Dear colleague,

You can read the trap density from an island count when two conditions hold: nearly every trap has acquired a pair of atoms, and few pairs have formed between the traps. I derive both conditions below, with the corrections on either side of them, and then find the temperatures at which they fail in a model of Pd on the oxygen vacancies of MgO(001).

## Occupancy of a trap

Take a square lattice of $N_0$ adsorption sites per unit area, of which $n_t\ll N_0$ are traps. A flux $F$ falls on the initially bare surface for a time $t$ at temperature $T$. Free adatoms, of density $n_1\ll N_0$, hop at the total rate $\nu e^{-E_d/kT}$, with $k$ Boltzmann's constant, so their diffusion coefficient is $D=(\nu/4N_0)e^{-E_d/kT}$. A trap binds one adatom more strongly than a terrace site does, by $E_t>0$.

I assume that nothing desorbs, that every pair is a stable and immobile island, and that islands are points which neither merge nor intercept the beam. Each trap, island or adatom captures adatoms at the mean-field rate $\sigma Dn_1$, with one constant capture number $\sigma$. Let $q$, $p$ and $x$ be the fractions of traps that are empty, singly filled and carrying an island, so that $q+p+x=1$.

First switch pairing off. An adatom enters a trap over the barrier $E_d$ and leaves over $E_d+E_t$. With equal attempt factors, detailed balance reads $(n_1/N_0)\,q=p\,e^{-E_t/kT}$. Among the empty or singly filled traps, the fraction holding an adatom is then

$$f_{\rm eq}=\frac{p}{p+q}=\frac{A}{1+A},\qquad A=\frac{n_1}{N_0}e^{E_t/kT}=\frac{n_1}{n_*},\tag{1}$$

where $n_*=N_0e^{-E_t/kT}$. This is $A-A^2+\dots$ for small $A$ and $1-1/A+\dots$ for large $A$, with half filling at $A=1$. The same balance fixes the release rate of a trapped atom at $\sigma Dn_*$.

Now restore pairing, and let $n_ty$ be the density of islands on the terraces:

$$\dot p=\sigma D\,[n_1(q-p)-n_*p],\qquad \dot x=\sigma Dn_1p,\qquad n_t\dot y=\sigma Dn_1^2,$$

$$\dot n_1=F-\sigma D\,[n_1n_t(1+y)+2n_1^2-n_*n_tp].\tag{2}$$

You count the island density $n=n_t\rho$, where $\rho=x+y$. The occupancy $f=p/(p+q)$ now obeys $\dot f=\sigma Dn_*[A(1-f)^2-f]$, so at constant $A$ it relaxes to

$$f(A)=1-\frac{1}{\frac12+\sqrt{A+\frac14}}.\tag{3}$$

This is $A-2\cdot A^2+\dots$ for small $A$ and $1-A^{-1/2}+\dots$ for large $A$. Pairing therefore keeps both leading limits of (1), changes their corrections, and moves half filling to $A=2$.

## Three dimensionless groups

The solution of (2) depends on five quantities, $n_t$, $n_*$, $F$, $\sigma D$ and $t$, built from two dimensions, area and time. Hence $\rho$ is a function of three groups:

$$s=\frac{Ft}{n_t},\qquad A_0=\frac{F}{\sigma Dn_*n_t},\qquad \eta=\frac{n_*}{n_t}.$$

Here $s$ is the dose in atoms per trap, and $A_0$ is the value of $A$ at which capture by the traps balances the flux. Three products of these groups will set the limits:

$$w=A_0s=\frac{F^2t}{\sigma Dn_*n_t^2},\qquad h=\eta w=\frac{F^2t}{\sigma Dn_t^3},\qquad \varepsilon=\eta A_0=\frac hs.\tag{4}$$

Heating lowers $A_0$, $w$ and $h$, and raises $\eta$. With $a=A/A_0$, equations (2) become

$$\frac{dp}{ds}=a(1-x-2p)-\frac{p}{A_0},\qquad \frac{dx}{ds}=ap,\qquad \frac{dy}{ds}=\varepsilon a^2,$$

$$\varepsilon\frac{da}{ds}=1-a(1+y+2\varepsilon a)+\frac{p}{A_0}.\tag{5}$$

## The plateau conditions

Let $\varepsilon\to0$ at fixed $s$ and $A_0$. Then $y=0$, $a=1+p/A_0$ and $dx/ds=af(1-x)$. As the traps are used up, $p$ tends to zero, $a$ to 1 and $f$ to $f(A_0)$, so at large dose $\ln(1-x)\simeq-f(A_0)s$. To first order in $\varepsilon$ the terraces meanwhile add $y\simeq\varepsilon s=h$. The plateau $n\simeq n_t$ therefore requires

$$f(A_0)\,s\gg1,\qquad h\ll1.\tag{6}$$

For large $A_0$ the first condition is $s\gg1$, and for small $A_0$ it is $w\gg1$. High occupancy with many atoms per trap and small $h$ thus gives a plateau. Low occupancy gives one too, if the dose makes up for it.

For large $A_0$, still at $\varepsilon=0$, use the number of captures per trap, $v=\int a\,ds$:

$$\frac{dq}{dv}=-q+\frac{p}{aA_0},\qquad \frac{dp}{dv}=q-p-\frac{p}{aA_0}.$$

Without release these give the Poisson probabilities $q=e^{-v}$ and $p=ve^{-v}$, with $v=s$. The first order in $1/A_0$ adds $v^2e^{-v}/(2A_0)$ to $q$ and $(v^3/6-v^2/2)e^{-v}/A_0$ to $p$. It also shifts $v$ to $s+x_0/A_0$, where $x_0=1-(1+s)e^{-s}$. At fixed $s$ the result is

$$x=x_0+\frac{se^{-s}}{A_0}\left(x_0-\frac{s^2}{6}\right)+\dots\tag{7}$$

The leading term starts as $s^2/2-s^3/3$ and saturates with the deficit $(1+s)e^{-s}$.

## The cold side: terrace islands compete

Let $A_0\to\infty$ and $s\to\infty$ at fixed $h$, so that $\varepsilon\to0$. By (7) the traps are converted during a vanishing fraction of the deposition, and we may put $x=1$. Equations (5) give $a=1/(1+y)$ and $dy/dh=(1+y)^{-2}$, whence

$$\rho=(1+3h)^{1/3}.\tag{8}$$

For small $h$ this is $1+h-h^2+\dots$, the plateau with its terrace excess. For large $h$ it is $(3h)^{1/3}[1+1/(9h)+\dots]$, and the leading term of $n$ no longer contains $n_t$. The two asymptotes cross at $h=1/3$.

## The hot side: traps release their atoms

Let $s\to\infty$ at fixed $w$ and $\eta$, so that $A_0\to0$. Put $p=A_0b$ and take $w$ as the variable. Equations (5) become $dx/dw=ab$, $dy/dw=\eta a^2$ and

$$A_0^2\frac{db}{dw}=a(1-x-2A_0b)-b,$$

$$\eta A_0^2\frac{da}{dw}=1-a(1+y+2\eta A_0a)+b.\tag{9}$$

At leading order $b=a(1-x)$, which is (1) at small $A$, and $a=1/\rho$. Inserting these into the dropped terms shows that they are small when $A_0\ll\rho$ and $(1+\eta)A_0\ll\rho^2$. With $u=-\ln(1-x)$ we have $du/dw=\rho^{-2}$ and $y=\eta u$, so

$$\rho=1-e^{-u}+\eta u,$$

$$w=\int_0^u\rho^2\,du'=u+\eta u^2+\frac{\eta^2u^3}{3}-2\left[1+\eta-(1+\eta+\eta u)e^{-u}\right]+\frac{1-e^{-2u}}{2}.\tag{10}$$

**Small $u$.** The expansions are $\rho=(1+\eta)u-u^2/2$ and $w=(1+\eta)^2u^3/3-(1+\eta)u^4/4$. Eliminating $u$ gives

$$\rho=z-\frac{z^2}{4(1+\eta)^2}+\dots,\qquad z=[3(w+h)]^{1/3}.\tag{11}$$

For $\eta\ll1$ the leading term meets the plateau at $w=1/3$.

**Large $\eta$.** At fixed $h$, $u$ is again small, and (11) gives $\rho=(3h)^{1/3}[1+1/(3\eta)+\dots]$. Such shallow traps correct the terrace law and produce no plateau. Since $dy/dx=\eta/(1-x)$, the crossover between trap and terrace control of the first islands lies at $\eta=1$.

**Large $u$.** Dropping the exponentials in (10) leaves

$$\rho^3=1+3h+\tfrac92\eta+6\eta^2.$$

For $\eta\to0$ this is (8), which therefore holds for small $A_0$ as well as large. If $w\gg1$ and $\eta w^2\ll1$, then $u\simeq w+3/2$ and

$$\rho\simeq1-e^{-(w+3/2)}+\eta\left(w+\tfrac32\right).\tag{12}$$

The deficit from unused traps is exponential in $w$, and the excess from the terraces is linear.

**Finite dose.** Put $\eta=0$ and keep the first order in $A_0$ in (9). Then $b=a-1$ and $ax=1-2A_0a(a-1)$, so $a=1/x-2A_0(1-x)/x^3$. It follows that

$$\frac{dw}{dx}=\frac{1}{a(a-1)}=\frac{x^2}{1-x}+2A_0\frac{2-x}{1-x},$$

$$w=u-x-\frac{x^2}{2}+2A_0(u+x).\tag{13}$$

The expansion fails for $x\lesssim A_0^{1/2}$, but that initial stretch takes up $w\sim A_0^{3/2}$, a higher order than the term kept. Because $A_0=w/s$, the value of $w$ needed to reach a given $x$ rises by the fraction $2(u+x)/s$.

## Where the edges lie

Define the plateau by $|\rho-1|\le\delta$. For large $s$ and small $\eta$, (8) and (13) turn this into $h\le h_C$ and $w\ge w_H$, with

$$h_C=\frac{(1+\delta)^3-1}{3},\qquad w_H=\ln\frac1\delta-(1-\delta)-\frac{(1-\delta)^2}{2}.$$

At fixed dose and temperature $w$ is proportional to $F$, so the plateau spans a factor $h_C/(\eta w_H)$ in flux. With $c=n_t/N_0$ we have $\eta=e^{-E_t/kT}/c$. A wide plateau thus needs $E_t$ to exceed $kT\ln[w_H/(c\,h_C)]$ by several $kT$.

For the temperature dependence put $\Lambda=\sigma\nu N_0^2/(4F^2t)$. Then

$$h=\frac{e^{E_d/kT}}{\Lambda c^3},\qquad w=\frac{e^{(E_d+E_t)/kT}}{\Lambda c^2}.$$

Provided the logarithms are positive, the cold edge $T_C$, the hot edge $T_H$ and the temperature $T_A$ at which $A_0=1$ are

$$kT_C=\frac{E_d}{\ln(\Lambda c^3h_C)},\qquad kT_H=\frac{E_d+E_t}{\ln(\Lambda c^2w_H)},\qquad kT_A=\frac{E_d+E_t}{\ln(\Lambda c^2s)}.\tag{14}$$

For $s>w_H$ we have $T_A<T_H$: on heating, the occupancy falls before the island count does.

## Numbers for a model of Pd on MgO(001)

I identify the traps with oxygen vacancies and assume $N_0$ = 10¹⁵ cm⁻², $n_t$ = 10¹² cm⁻², $\nu$ = 10¹³ s⁻¹, $\sigma$ = 4, $E_d$ = 0.25 eV and $E_t$ = 1 eV. The results below belong to this model and are not measured properties of Pd on MgO.

Deposit at $F$ = 10¹³ cm⁻² s⁻¹ for 10 s, which gives $s$ = 100 and $\Lambda$ = 1.0 × 10¹⁶. Choose $\delta$ = 0.1, so that $h_C$ = 0.110 and $w_H$ = 0.998. By (7), traps that release nothing would reach $x=1-\delta$ already at $s$ = 3.89.

The first four rows of the table have large $A_0$ and small $\varepsilon$ and use (8). The last four have small $A_0$ and use (10).

| $T$ (K) | $A_0$ | $w$ | $h$ | $n/n_t$ |
|---|---|---|---|---|
| 175 | 1.0 × 10²⁴ | 1.0 × 10²⁶ | 1.6 | 1.792 |
| 200 | 3.2 × 10¹⁹ | 3.2 × 10²¹ | 0.20 | 1.169 |
| 300 | 1.0 × 10⁹ | 1.0 × 10¹¹ | 0.0016 | 1.002 |
| 450 | 100 | 1.0 × 10⁴ | 6.3 × 10⁻⁵ | 1.000 |
| 600 | 0.032 | 3.2 | 1.3 × 10⁻⁵ | 0.990 |
| 650 | 0.0049 | 0.49 | 8.7 × 10⁻⁶ | 0.801 |
| 700 | 0.0010 | 0.10 | 6.3 × 10⁻⁶ | 0.554 |
| 800 | 7.5 × 10⁻⁵ | 0.0075 | 3.8 × 10⁻⁶ | 0.262 |

By (14) the plateau runs from $T_C$ = 209 K to $T_H$ = 630 K. Its largest $\eta$, at the hot edge, is 1.0 × 10⁻⁵, so the premise of small $\eta$ is met. The finite-dose term of (13) raises the required $w$ by 6.4 per cent and lowers $T_H$ by 1.7 K.

The occupancy crossover lies inside the plateau, at $T_A$ = 525 K. At the hot edge $A=A_0/(1-\delta)$ at the end of deposition, and (1) puts an adatom on just 1.1 per cent of the unconverted traps. A tenfold flux at the same dose divides $\Lambda$ by ten and moves the edges to 250 K and 700 K.

Temperature is varied in the figure at the original $F$ = 10¹³ cm⁻² s⁻¹ and $t$ = 10 s, with $n/n_t$ drawn as the product of the cold law (8) and the converted fraction $x$ from the leading order of (13). The count stays within $\delta$ of the trap density from $T_C$ to $T_H$, rising on the cold side and falling on the hot side. The occupancy $f(A_0)$ of (3) drops around $T_A$ = 525 K, where the count is still flat.

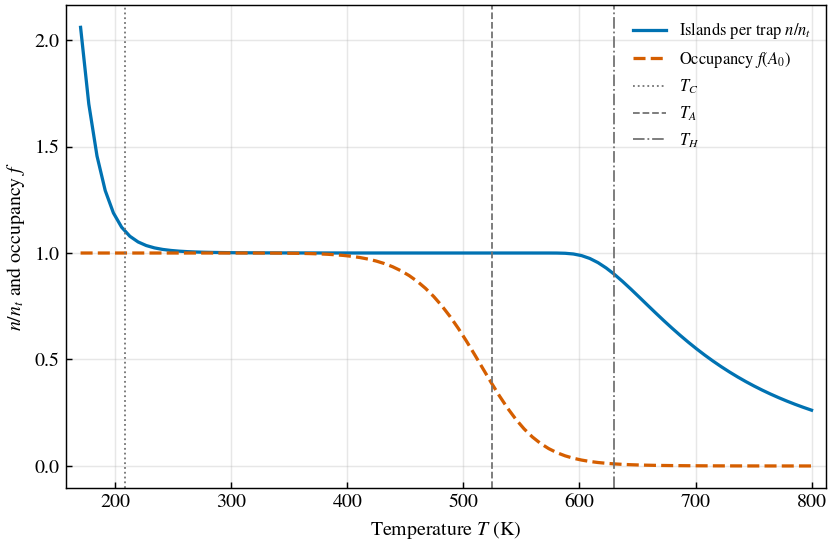

## What your counts determine

For small $\eta$ and many atoms per trap and per island, the three regimes are:

| Regime | Condition | Leading island density | Slope of $\ln n$ against $1/kT$ |
|---|---|---|---|
| Cold | $h\gg1$ | $(3F^2t/\sigma D)^{1/3}$ | $E_d/3$ |
| Plateau | $h\ll1\ll w$ | $n_t$ | $0$ |
| Hot | $w\ll1$ | $(3F^2t\,n_t/\sigma Dn_*)^{1/3}$ | $(E_d+E_t)/3$ |

At fixed dose, $n$ varies as $F^{1/3}$ on both flanks and is independent of $F$ at leading order on the plateau, whose height gives you $n_t$. Three times the difference of the two flank slopes gives $E_t$ without knowledge of $\sigma$ or $\nu$. If the plateau persists to your highest temperature $T_{\max}$, then $w\ge w_H$ there, and you obtain the bound $E_t\ge kT_{\max}\ln(\Lambda c^2w_H)-E_d$.